## Which rates set the critical bias duty for porous SiCOH over SiCN?

I am modelling a porous SiCOH layer on a SiCN stop layer in a C$_4$F$_6$ plasma. The plasma stays on while the wafer bias is pulsed with period $T$. The duty $d$ is the fraction of each period with bias on. With bias on, fluorocarbon film is removed and bare material is etched. With bias off, film is deposited. The rates are assumed model parameters:

| Assumed rate (nm/s) | SiCOH | SiCN |
|---|---|---|
| $S$: recession of the material under continuous bias | 3 | 0.9 |
| $E$: net removal of a closed film, bias on | 2 | 0.6 |
| $D$: net film deposition, bias off | 0.5 | 0.6 |

I was told that net etching needs $d>D/(D+E)$. Where does this threshold come from, and why does it contain $E$ rather than $S$? At $d=$ 0.35 and $T=$ 0.01 s, is the stop layer really left alone?

---

## Answer

For each material the critical duty is

$$d_c=\frac{D}{D+E},$$

with $D>0$ and $E>0$ both measured in film thickness. Above $d_c$ the material recedes at the mean rate

$$v=S\left[d-(1-d)\frac{D}{E}\right]=S\,\frac{d-d_c}{1-d_c}.$$

At or below $d_c$ the steady recession is zero. Your rates give $d_c=$ 0.200 for SiCOH and 0.500 for SiCN, so your duty lies between the two.

The mean recession rate $v$ in the steady state is plotted against the duty $d$ for both materials, with $S$, $E$ and $D$ fixed at the values in your table. Each curve stays at zero up to its own $d_c$ and then rises linearly. At your duty of 0.35, marked by the vertical line, SiCOH is being etched while SiCN is still at zero.

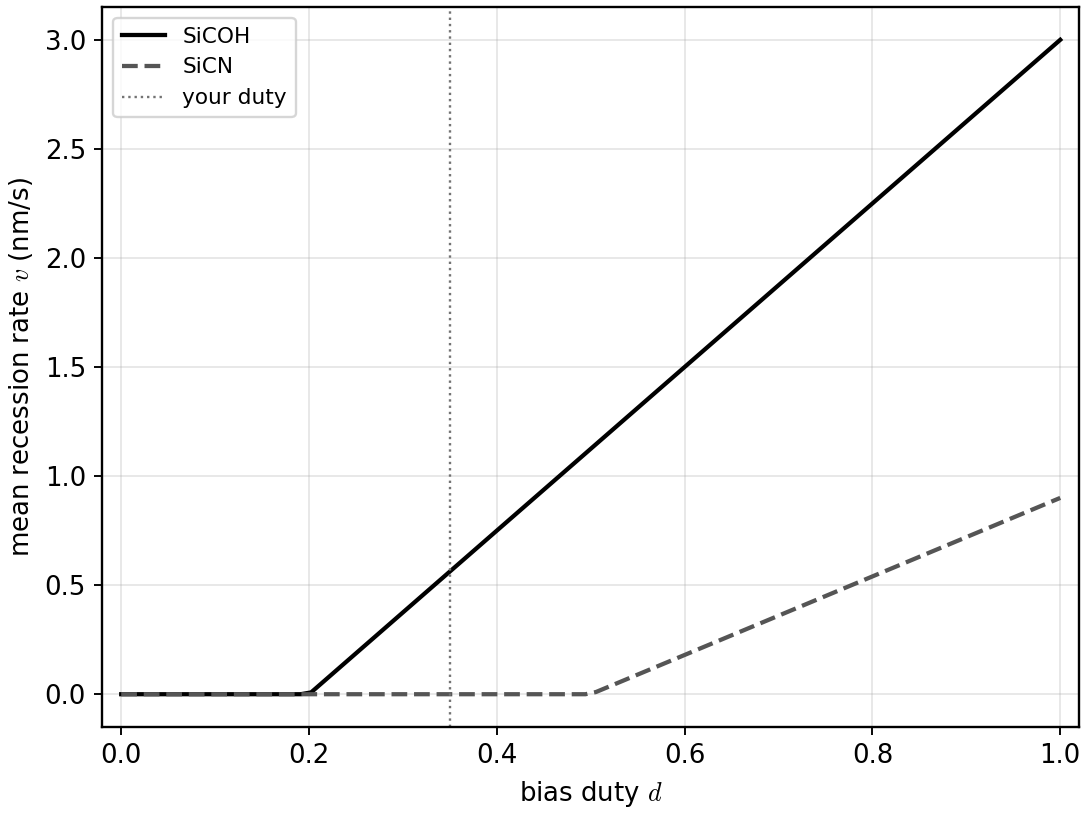

**Why $E$ and not $S$.** The threshold compares film deposited with film removed, so both rates must count the same thing. You can use material thickness instead if you convert first. Removing a film of thickness $h$ takes a bias-on time $h/E$, in which bare material would recede by $hS/E$. The deposition rate in material thickness is therefore $D'=DS/E$, and

$$\frac{D'}{D'+S}=\frac{DS/E}{DS/E+S}=\frac{D}{D+E}.$$

Combining the unconverted $D$ with $S$ would give 0.143 for SiCOH, which is too low. At a duty between that number and 0.200, film accumulates on the SiCOH.

Here are two derivations. The first follows a uniform film from cycle to cycle. The second follows the fraction of the surface that a patchy film covers.

### Route 1: a cycle-by-cycle recursion

Let $h_n$ be the film thickness at the end of the $n$th bias-on phase. The next cycle begins with bias off and adds

$$a=(1-d)TD.$$

The bias-on phase that follows can remove at most

$$b=dTE.$$

Thickness cannot be negative, so

$$h_{n+1}=\max(0,\;h_n+a-b).$$

Take the film to protect the material completely until its thickness reaches zero. Clearing it takes a time $(h_n+a)/E$. If this is shorter than $dT$, the rest of the phase etches bare material. The bare time is

$$\tau_n=\frac{\max(0,\;b-a-h_n)}{E},$$

and the material recedes by $S\tau_n$ in that cycle.

There are three cases.

- **$b>a$.** Any initial film loses $b-a$ per cycle until it is gone at the end of a bias-on phase. From then on $h_n=0$, and each cycle etches $S(b-a)/E$.
- **$b=a$.** The recursion leaves $h_n$ unchanged and $\tau_n=0$. Each bias-on phase removes at most the film just deposited.
- **$b<a$.** The film gains $a-b$ per cycle and $\tau_n=0$.

Steady etching therefore requires $b>a$:

$$dE>(1-d)D\quad\Longleftrightarrow\quad d(D+E)>D\quad\Longleftrightarrow\quad d>\frac{D}{D+E}.$$

The period has cancelled. Dividing the recession per cycle by $T$ gives

$$v=\frac{S(b-a)}{ET}=S\left[d-(1-d)\frac{D}{E}\right],$$

which is the rate stated above. For your SiCOH it equals 0.562 nm/s.

### Route 2: steady coverage by a patchy film

Now let the film form patches of thickness $\delta$ that cover a fraction $\theta$ of the surface. Arriving film extends the patches until the surface is closed, and further film then thickens the closed layer.

With bias on, film arrives at rate $A$ and is removed at rate $K\theta$. Both are volumes per total area and time, hence thickness rates. A closed film has $\theta=1$, so its net removal rate is

$$E=K-A.$$

Bare material is etched at a local rate $k$, which gives an area-averaged recession $k(1-\theta)$.

First relate $k$ to your continuous-bias rate $S$. Under continuous bias, arrival balances removal at $\theta=A/K$. Hence

$$S=k\left(1-\frac{A}{K}\right)=\frac{kE}{K}.$$

Now pulse the bias. While $\theta<1$, the off phase changes $\delta\theta$ by $(1-d)TD$. To first order in $T$, the on phase changes it by $dT(A-K\theta)$. Adding the two, dividing by $T$ and letting $T\to0$ at fixed $d$ gives

$$\delta\frac{d\theta}{dt}=(1-d)D+dA-dK\theta .$$

The solution starting from $\theta_0$ is

$$\theta(t)=\theta_*+(\theta_0-\theta_*)\,e^{-dKt/\delta},\qquad \theta_*=\frac{(1-d)D+dA}{dK}.$$

Using $K-A=E$, the distance of $\theta_*$ from full coverage is

$$1-\theta_*=\frac{dE-(1-d)D}{dK}.$$

If $dE>(1-d)D$, the coverage settles below one and bare material remains. A film that was closed at the start first thins at the rate $dE-(1-d)D$, then opens and approaches the same $\theta_*$.

If $dE<(1-d)D$, then $\theta_*>1$. The coverage reaches one in a finite time, after which the closed film thickens. At equality $\theta$ tends to one and the etch rate tends to zero. The condition for steady etching is again $d>D/(D+E)$.

The mean recession rate follows from the bare fraction:

$$v=dk(1-\theta_*)=\frac{k}{K}\left[dE-(1-d)D\right]=S\left[d-(1-d)\frac{D}{E}\right].$$

In the last step $k/K=S/E$. Thus $A$, $K$ and $\delta$ drop out of the steady result.

**A check at your period.** Assume $A=$ 0.5 nm/s for SiCOH and $\delta=$ 0.5 nm. The limiting coverage is $\theta_*=$ 0.5714. At finite $T$, coverage relaxes toward $A/K$ during the on phase by the factor $e^{-q}$, with $q=dKT/\delta$. The off phase must restore what was lost, so the peak coverage $\theta_p$ obeys

$$\left(\theta_p-\frac{A}{K}\right)(1-e^{-q})=\frac{(1-d)DT}{\delta}.$$

This gives $\theta_p=$ 0.5747 at the end of the off phase and 0.5682 at the end of the on phase. Both are below one, so the film never closes during the steady cycle.

### Is the SiCN really left alone?

Label SiCOH 1 and SiCN 2. Since $d_c=(D/E)/(1+D/E)$ increases with $D/E$, a window exists when $D_1/E_1<D_2/E_2$. It is

$$d_{c,1}<d\leq d_{c,2}.$$

Inside it SiCOH has a positive steady etch rate and SiCN has none. The ratio of accumulated SiCOH etching to SiCN loss grows without bound as etching continues. This is the sense in which the separation is perfect.

At your duty, a closed film on SiCN grows at

$$g=(1-d)D_2-dE_2,$$

which is 0.180 nm/s. A small loss is still possible when the SiCN is first exposed, and the two routes give different values for it.

In Route 1, the worst case is exposure at the start of a bias-on phase. The loss is then $S_2dT=$ 0.00315 nm. The next off phase deposits more film than the following on phase can remove, so there is no further loss.

In Route 2, start with bare SiCN, $\theta_0=0$. For $g>0$ the film closes after

$$t_1=\frac{\delta}{dK_2}\ln\frac{\theta_{*,2}}{\theta_{*,2}-1}.$$

The coverage equation can be written as $\delta\,d\theta/dt=g+dK_2(1-\theta)$. Integrating the etch rate $dk_2(1-\theta)$ up to $t_1$ therefore gives

$$\Delta z=\frac{S_2}{E_2}\left(\delta-g t_1\right).$$

With an assumed $A=$ 0.3 nm/s for SiCN and the same $\delta$, closure takes 1.61 s and costs 0.316 nm of SiCN. This is larger than the Route 1 loss because the patches need many cycles to close.

So the stop layer suffers a bounded initial loss and no steady etching.

### What each route assumes

**Both routes**

- $D$, $E$ and $S$ are constant within their phases, and the phases switch instantly.
- The rates apply at the exposed etch front. Each material keeps its own $D$ and $E$ at every film thickness.
- Material is etched with bias on only, and film covers it without filling the pores of the SiCOH.

**Route 1**

- The film is uniform, and it protects the material completely at any thickness above zero.
- Thickness is continuous, with no smallest layer.
- The period may have any length, because $T$ cancels from the threshold and from $v$.

**Route 2**

- The film is patchy below full coverage, and arriving film extends the patches at thickness $\delta$.
- Under bias, film removal is proportional to the covered fraction and material etching to the bare fraction. Film arrival does not depend on coverage.
- Cycles are well mixed: the threshold is derived for $T\to0$ at fixed $d$.

The routes thus place the protection differently. In Route 1 the whole surface is protected for part of each on phase. In Route 2 part of the surface is protected throughout it. Both lead to the same film balance, $dE=(1-d)D$, at the critical duty.